# Impurity level outside an exciton band and the Rashba effect

## Problem

One molecule of a periodic stack has its excitation energy shifted by $\Delta$.

- (a) Find the exciton band of the host and the state that absorbs light.
- (b) Derive the condition for a level outside the band, and the strength of its absorption line.
- (c) Evaluate both for a chain with nearest-neighbour coupling $J$.
- (d) Check the result with the site amplitudes, and find the limits of shallow and deep traps.
- (e) Apply it to a shallow trap below the dark edge of an H-stack.

## Premises and conventions

1. There are $N$ molecules, one per unit cell, with periodic boundary conditions and $N$ even. Each has a ground state and one excited state, and the nuclei are fixed. The state $|n\rangle$ has molecule $n$ excited and all others unexcited. These states are orthonormal, and $|g\rangle$ is the ground state of the stack.
2. Energies are measured from the host site energy $\varepsilon_0$, so a state of energy $E$ absorbs at the photon energy $\varepsilon_0+E$. The coupling $J_m$ between molecules $m$ sites apart is real, with $J_{-m}=J_m$ and $J_0=0$.
3. The impurity sits at $n=0$ and has the site energy $\varepsilon_0+\Delta$, with $\Delta\neq0$. Its couplings and its transition dipole equal those of a host molecule. A trap has $\Delta<0$.
4. All transition dipoles are parallel and have the magnitude $\mu$. The light is polarised along them and has the same amplitude and phase on all molecules.
5. The strength $f$ of a line is its dipole strength, the squared transition dipole, and $f_0=\mu^2$ is that of one molecule. An oscillator strength is proportional to the dipole strength times the transition energy. The ratio of oscillator strengths, referred to one molecule absorbing at $\varepsilon_0$, is therefore $(f/f_0)(\varepsilon_0+E)/\varepsilon_0$.

The Hamiltonian in the space of one excitation is

$$H=H_0+\Delta\,|0\rangle\langle0|,\qquad H_0=\sum_{n,m}J_m\,|n+m\rangle\langle n| . \tag{1}$$

By premise 4 the dipole operator $M$ takes the ground state into $M|g\rangle=\mu\sum_n|n\rangle$ within this space. A normalised state $|\psi\rangle=\sum_n c_n|n\rangle$ thus has

$$\frac{f}{f_0}=\frac{|\langle\psi|M|g\rangle|^2}{\mu^2}=\Big|\sum_n c_n\Big|^2 . \tag{2}$$

## (a) The host band and its bright state

Since $H_0$ is invariant under translation, its eigenstates are Bloch waves:

$$|\phi_k\rangle=\frac1{\sqrt N}\sum_n e^{ikn}|n\rangle,\qquad E(k)=\sum_m J_m\cos km . \tag{3}$$

Here $k$ is a multiple of $2\pi/N$ in $(-\pi,\pi]$. The sine terms of $\sum_m J_m e^{-ikm}$ have cancelled because $J_{-m}=J_m$.

The sum $\sum_n|n\rangle$ equals $\sqrt N\,|\phi_{k=0}\rangle$. By orthogonality, the state $k=0$ has the strength $Nf_0$ and every other Bloch state has zero strength. We call $k=0$ the bright state; its energy is $E(0)$.

For nearest-neighbour coupling, $J_{\pm1}=J\neq0$,

$$E(k)=2J\cos k,\qquad E(0)=2J,\qquad E(\pi)=-2J . \tag{4}$$

The band covers $|E|\le2|J|$, with a bright edge at $2J$ and a dark edge at $-2J$. An H-stack is defined by $J>0$, which puts the bright edge at the top and the dark edge at the bottom. A J-stack has $J<0$ and the reverse order.

## (b) The level and its strength

**Eigenvalue condition.** With (1), the equation $H|\psi\rangle=E|\psi\rangle$ reads

$$(E-H_0)|\psi\rangle=\Delta\,c_0\,|0\rangle . \tag{5}$$

For $E$ outside the band, $E-H_0$ has an inverse, the host Green function $G(E)=(E-H_0)^{-1}$. Its matrix elements follow from (3):

$$G_{n0}(E)=\langle n|G(E)|0\rangle=\frac1N\sum_k\frac{e^{ikn}}{E-E(k)} . \tag{6}$$

Applying $G$ to (5) gives

$$c_n=\Delta\,c_0\,G_{n0}(E). \tag{7}$$

If $c_0$ were zero, all amplitudes would vanish. We may therefore set $n=0$, divide by $c_0$ and obtain

$$\boxed{1=\Delta\,G_{00}(E)} \tag{8}$$

**Number and position of the roots.** By (6), $G_{00}$ is positive above the band and negative below it. Its derivative obeys

$$-\frac{dG_{00}}{dE}=\frac1N\sum_k\frac{1}{[E-E(k)]^2}>0 , \tag{9}$$

so $G_{00}$ is monotonic on each side. Equation (8) consequently has at most one root outside the band. That root lies above the band for $\Delta>0$ and below it for $\Delta<0$.

**Normalisation.** Project (5) on $\langle\phi_k|$ and use $\langle\phi_k|0\rangle=1/\sqrt N$:

$$\langle\phi_k|\psi\rangle=\frac{\Delta\,c_0}{\sqrt N\,[E-E(k)]} . \tag{10}$$

The squared moduli of these amplitudes add up to one. Choose $c_0$ real and positive. With (9), the weight of the state on the impurity is then

$$c_0^2=\frac{1}{\Delta^2\,(-dG_{00}/dE)} . \tag{11}$$

**Strength.** The sum in (2) is $\sqrt N$ times the amplitude (10) at $k=0$:

$$\sum_n c_n=\frac{\Delta\,c_0}{E-E(0)} . \tag{12}$$

Square this and insert (11), which cancels the factor $\Delta^2$:

$$\boxed{\frac{f}{f_0}=c_0^2\,\frac{\Delta^2}{[E-E(0)]^2}=\frac{1}{[E-E(0)]^2\,(-dG_{00}/dE)}} \tag{13}$$

The derivative is taken at the root of (8). Although the impurity has the same transition dipole as a host molecule, the strength of its line depends on the distance of the level from the bright state. This dependence is the Rashba effect. Equations (8) and (13) hold under premises 1–5 for any range of the coupling.

## (c) The nearest-neighbour chain

We now add two premises: the band is (4), and $N\to\infty$ at fixed $\Delta$ and $J$.

**Green function.** In the site basis, $(E-H_0)G=1$ becomes

$$E\,G_{n0}-J\,(G_{n+1,0}+G_{n-1,0})=\delta_{n0} . \tag{14}$$

We seek a solution that is even in $n$ and decays, $G_{n0}=G_{00}\lambda^{|n|}$ with $|\lambda|<1$. For $n\ne0$, equation (14) requires

$$E=J\,(\lambda+\lambda^{-1}). \tag{15}$$

For $|E|>2|J|$ this quadratic has two real roots whose product is one. One of them therefore has $|\lambda|<1$, and its sign is that of $E/J$. At $n=0$, equations (14) and (15) give

$$\frac1{G_{00}}=E-2J\lambda=J\,(\lambda^{-1}-\lambda).$$

The square of the right side is $J^2(\lambda+\lambda^{-1})^2-4J^2=E^2-4J^2$. Its sign is that of $J\lambda$, which is the sign of $E$. Hence

$$G_{00}(E)=\frac{\operatorname{sgn}E}{\sqrt{E^2-4J^2}},\qquad -\frac{dG_{00}}{dE}=\frac{|E|}{(E^2-4J^2)^{3/2}} . \tag{16}$$

On a finite ring the solution of (14) is the sum of the periodic images of this one. For $0\le n<N$, the factor $\lambda^{|n|}$ is replaced by $(\lambda^n+\lambda^{N-n})/(1-\lambda^N)$. The limit of the infinite chain therefore corresponds to $|\lambda|^N\ll1$.

**Level.** By (16), $|G_{00}|$ takes every positive value between the band edge and infinity, so every nonzero $\Delta$ binds a state. Equation (8) gives $\sqrt{E^2-4J^2}=|\Delta|$, that is,

$$\boxed{E=\operatorname{sgn}(\Delta)\sqrt{\Delta^2+4J^2}} \tag{17}$$

The binding energy, measured from the nearer band edge, is

$$E_b=|E|-2|J|=\frac{\Delta^2}{|E|+2|J|} . \tag{18}$$

**Strength.** At the root, (16) gives $-dG_{00}/dE=|E|/|\Delta|^3$. Equations (11) and (13) become

$$c_0^2=\frac{|\Delta|}{|E|},\qquad \frac f{f_0}=\frac{|\Delta|^3}{|E|\,(E-2J)^2} . \tag{19}$$

Two cases arise, and in both we use $\Delta^2=(|E|-2|J|)(|E|+2|J|)$.

If $\Delta J>0$, the level lies next to the bright edge and $|E-2J|=|E|-2|J|$:

$$\boxed{\frac{f_{\rm bright}}{f_0}=\frac{|\Delta|\,(|E|+2|J|)}{|E|\,(|E|-2|J|)}} \tag{20}$$

If $\Delta J<0$, the level lies next to the dark edge and $|E-2J|=|E|+2|J|$:

$$\boxed{\frac{f_{\rm dark}}{f_0}=\frac{|\Delta|\,(|E|-2|J|)}{|E|\,(|E|+2|J|)}} \tag{21}$$

A trap in a J-stack obeys (20). A trap in an H-stack obeys (21).

## (d) Site amplitudes and limits

**Amplitudes.** Write $\lambda=\sigma e^{-\kappa}$, with $\kappa>0$ and $\sigma=\operatorname{sgn}(\Delta J)$. Equations (15) and (17) give

$$|E|=2|J|\cosh\kappa,\qquad|\Delta|=2|J|\sinh\kappa .$$

Then $c_0^2=\tanh\kappa$ by (19), and (7) with (8) yields

$$c_n=\sqrt{\tanh\kappa}\;\sigma^{n}e^{-\kappa|n|} . \tag{22}$$

The amplitude decays over $1/\kappa$ sites. The probabilities $c_n^2$ are the same for both signs of $\sigma$, so the difference between (20) and (21) comes from the signs of the amplitudes. Two geometric series give the contributions of the even and odd sites:

$$S_{\rm even}=c_0\frac{1+\lambda^2}{1-\lambda^2}=c_0\coth\kappa,\qquad S_{\rm odd}=c_0\frac{2\lambda}{1-\lambda^2}=\frac{\sigma\,c_0}{\sinh\kappa} . \tag{23}$$

They add next to the bright edge and oppose each other next to the dark edge. With $t=\tanh(\kappa/2)$ we have $(\cosh\kappa\pm1)/\sinh\kappa=t^{\mp1}$ and $\tanh\kappa=2t/(1+t^2)$. Equation (2) then gives

$$\frac{f_{\rm bright}}{f_0}=\frac{\tanh\kappa}{t^2}=\frac{2}{t\,(1+t^2)},\qquad\frac{f_{\rm dark}}{f_0}=t^2\tanh\kappa=\frac{2t^3}{1+t^2} . \tag{24}$$

These agree with (20) and (21), because $t^2=(\cosh\kappa-1)/(\cosh\kappa+1)=E_b/(|E|+2|J|)$. Since $0<t<1$, they also show that $f_{\rm dark}<f_0<f_{\rm bright}$ for every finite shift.

**Sum rule.** The eigenstates of $H$ are complete in the space of one excitation. Their strengths therefore add up to the squared norm of $M|g\rangle$, which is $Nf_0$ whatever the value of $\Delta$. The other $N-1$ states together carry $(N-1)f_0+(f_0-f)$. A level at the bright edge thus takes strength from the band, and a level at the dark edge gives strength to it.

**Shallow trap, $|\Delta|\ll2|J|$.** To leading order, $E_b\simeq\Delta^2/(4|J|)$ and $c_0^2\simeq|\Delta|/(2|J|)$. Next to the bright edge, the distance $|E-E(0)|$ in (13) is $E_b$, so

$$\frac{f_{\rm bright}}{f_0}\simeq\frac{|\Delta|}{2|J|}\cdot\frac{16J^2}{\Delta^2}=\frac{8|J|}{|\Delta|} . \tag{25}$$

This growth does not conflict with the sum rule: it equals $4/\kappa$ to leading order, and the infinite chain presupposes $\kappa N\gg1$.

Next to the dark edge, the distance tends to the full bandwidth $4|J|$. With $d=|\Delta|/(2|J|)$, equation (19) reads

$$\frac{f_{\rm dark}}{f_0}=\frac{d^3}{\sqrt{1+d^2}\,\big(1+\sqrt{1+d^2}\big)^2} .$$

The denominator expands as $(1+d^2/2)\cdot4(1+d^2/2)$ up to terms of order $d^4$. Therefore

$$\frac{f_{\rm dark}}{f_0}=\frac{|\Delta|^3}{32|J|^3}\left[1-\frac{\Delta^2}{4J^2}+O(d^4)\right]. \tag{26}$$

The denominator exceeds 4 for every $d>0$, so the leading cubic term is also an upper bound. One power of $|\Delta|$ comes from the weight on the impurity, and two come from the cancellation between even and odd sites.

**Deep trap, $|\Delta|\gg2|J|$.** Here $E=\Delta+O(J^2/\Delta)$, and (19) gives $f/f_0\simeq1+4J/\Delta$. The strength approaches that of one molecule.

## (e) A shallow trap below the dark edge of an H-stack

Take a model H-stack with three assumed parameters: the coupling $J$ = 50 meV, the site shift $\Delta$ = −20 meV and the host site energy $\varepsilon_0$ = 2.5 eV. Then $d$ = 0.200. Since $\Delta J<0$, the level lies below the dark edge and (21) applies.

| Quantity | Formula | Value |
|---|---|---|
| Level $E$ | (17) | −101.98 meV |
| Binding energy $E_b$ | (18) | 1.98 meV |
| Distance from the bright edge | $2J-E$ | 201.98 meV |
| Decay length | $1/\kappa$, with $\sinh\kappa=d$ | 5.03 sites |
| Weight on the impurity $c_0^2$ | (19) | 0.196 |
| Even-site sum $S_{\rm even}$ | (23) | 2.2581 |
| Odd-site sum $S_{\rm odd}$ | (23) | −2.2143 |

The two sums leave a net amplitude of 0.0439. Its square, equal to the value of (21), is

**$f_{\rm dark}/f_0$ = 0.001923.**

The cubic term of (26) gives 0.002000, and including its first correction gives 0.001920. By premise 5, the ratio of oscillator strengths is 0.00184.

As a check, take a ring of 60 molecules, for which $|\lambda|^N$ = 6.6 × 10⁻⁶. Numerical diagonalisation of (1) gives the lowest level at −101.98 meV with $f/f_0$ = 0.001923. Both agree with the infinite chain to better than one part in $10^3$.

Reversing the sign of $J$ leaves the level and the probabilities $c_n^2$ unchanged, but raises $f/f_0$ to 20.0 by (20). In the model H-stack, the alternating signs of the same amplitudes make the trap line weaker than the line of one molecule by a factor of 520, and 99.8 % of one molecule's dipole strength passes to the band states.

A level next to the bright edge absorbs more strongly than one molecule and a level next to the dark edge more weakly, as the plot of (20) and (21) against their only parameter $d$ shows; both strengths approach $f_0$ for a deep trap. At the marked value $d$ = 0.200 of the model H-stack, the two curves lie close to their shallow-trap forms $4/d$ and $d^3/4$. At $d=1$, the form $4/d$ is still only 2.9 % below (20), whereas $d^3/4$ already exceeds (21) by a factor of 2.1.

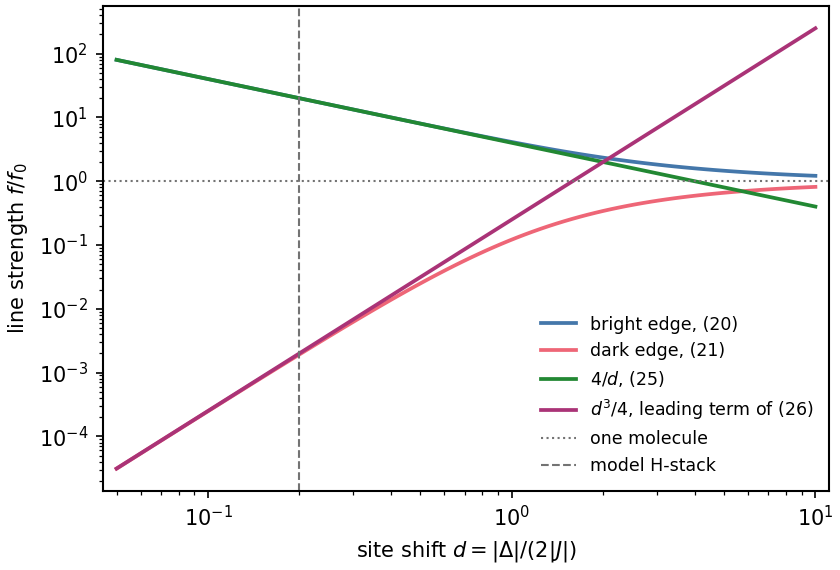

